## Inferring the geometry of a wrapped wire from its charge response

**Problem.** A silicon wire of unknown radius $R$ carries a wrapped oxide of unknown thickness $t$. A flat monitor carries an oxide of the same thickness and permittivity. The following values were made for this exercise and rounded as data are. They give the mobile electrons added per volt across the oxide, with independent standard uncertainties.

| Structure | Symbol | Value | Uncertainty | Unit |
|---|---|---|---|---|
| flat monitor | $n_p$ | 0.216 | 0.002 | $\mathrm{V^{-1}\,nm^{-2}}$ |
| wire | $n_w$ | 4.71 | 0.05 | $\mathrm{V^{-1}\,nm^{-1}}$ |

The oxide is modelled with an assumed relative permittivity $\varepsilon_r=$ 3.9. Find $R$, $t$ and the equivalent planar thickness $t_{eq}$, defined as the thickness of a flat film of the same permittivity with the wire's capacitance per channel area $2\pi R$ per unit length.

**Model.** The wire is long and coaxial with its gate, the oxide is linear and uniform, and the added electrons form a sheet at radius $R$. Let $q$ be the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$, and $\lambda$ the magnitude of the added charge per length. Gauss's law gives the field magnitude $\lambda/(2\pi\varepsilon r)$, so the added voltage is

$$V=\frac{\lambda}{2\pi\varepsilon}\int_R^{R+t}\frac{dr}{r}=\frac{\lambda}{2\pi\varepsilon}\ln\!\left(1+\frac tR\right).$$

The capacitance per channel area is therefore

$$\frac{\lambda}{2\pi R V}=\frac{\varepsilon}{R\ln(1+t/R)},\qquad t_{eq}=R\ln\!\left(1+\frac tR\right).$$

For $x=t/R>0$, $\ln(1+x)=\int_0^x ds/(1+s)<x$, hence $t_{eq}<t$.

**Inversion.** The flat film has $qn_p=\varepsilon/t$, and the wire has $qn_w=\lambda/V$. With $a=\ln(1+t/R)$,

$$t=\frac{\varepsilon}{qn_p},\qquad a=\frac{2\pi\varepsilon}{qn_w},\qquad R=\frac{t}{e^a-1},\qquad t_{eq}=Ra.$$

The data give $a=$ 0.288.

**Errors.** Let $\delta_p$ and $\delta_w$ be the small relative errors of $n_p$ and $n_w$. Then $\delta t/t=-\delta_p$ and $\delta a/a=-\delta_w$. Differentiating $\ln R=\ln t-\ln(e^a-1)$ gives, to first order,

$$\frac{\delta R}{R}=-\delta_p+K\delta_w,\qquad K=\frac{a}{1-e^{-a}}.$$

Adding $\delta a/a$ gives

$$\frac{\delta t_{eq}}{t_{eq}}=-\delta_p+(K-1)\delta_w.$$

An error in $n_w$ moves $R$ and $a$ in opposite directions, so it partly cancels in their product. Here $K=$ 1.15 and $K-1=$ 0.151. For independent errors with relative standard uncertainties $u_p$ and $u_w$,

$$\frac{\sigma_t}{t}=u_p,\qquad \frac{\sigma_R}{R}=\sqrt{u_p^2+K^2u_w^2},\qquad \frac{\sigma_{eq}}{t_{eq}}=\sqrt{u_p^2+(K-1)^2u_w^2}.$$

**Result.** For the assumed permittivity,

- $R=$ 3.00 ± 0.05 nm
- $t=$ 0.998 ± 0.009 nm
- $t_{eq}=$ 0.861 ± 0.008 nm

A relative error $\delta_\varepsilon$ in the assumed permittivity changes both $t$ and $a$ by the relative amount $\delta_\varepsilon$. It therefore adds

$$\frac{\delta t}{t}=\delta_\varepsilon,\qquad \frac{\delta R}{R}=(1-K)\delta_\varepsilon,\qquad \frac{\delta t_{eq}}{t_{eq}}=(2-K)\delta_\varepsilon.$$

The coefficients for $R$ and $t_{eq}$ are −0.151 and 0.849. The inferred radius thus depends less strongly on the assumed permittivity than either thickness does.

How far would a different permittivity shift the inferred geometry? The plot shows $R$, $t$ and $t_{eq}$, each divided by its value at $\varepsilon_r=$ 3.9, with the data held at $n_p=$ 0.216 $\mathrm{V^{-1}\,nm^{-2}}$ and $n_w=$ 4.71 $\mathrm{V^{-1}\,nm^{-1}}$. As the permittivity rises, both thicknesses grow markedly, while the radius shrinks only slightly.

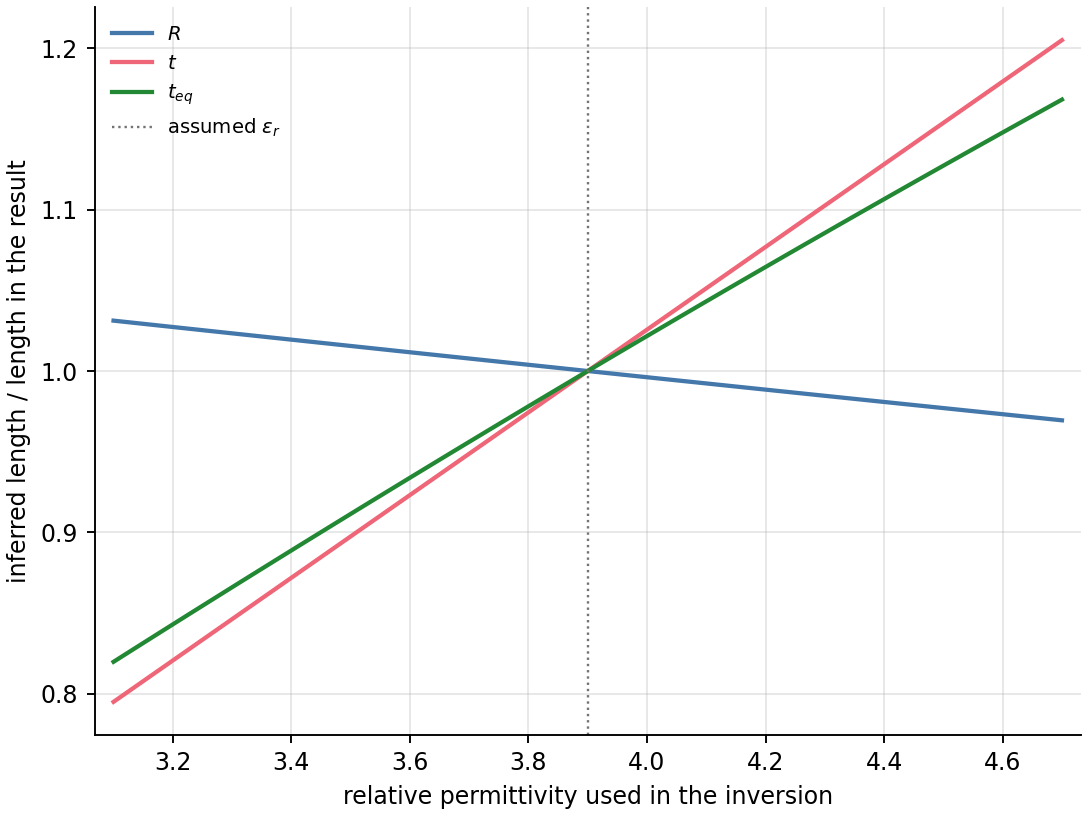

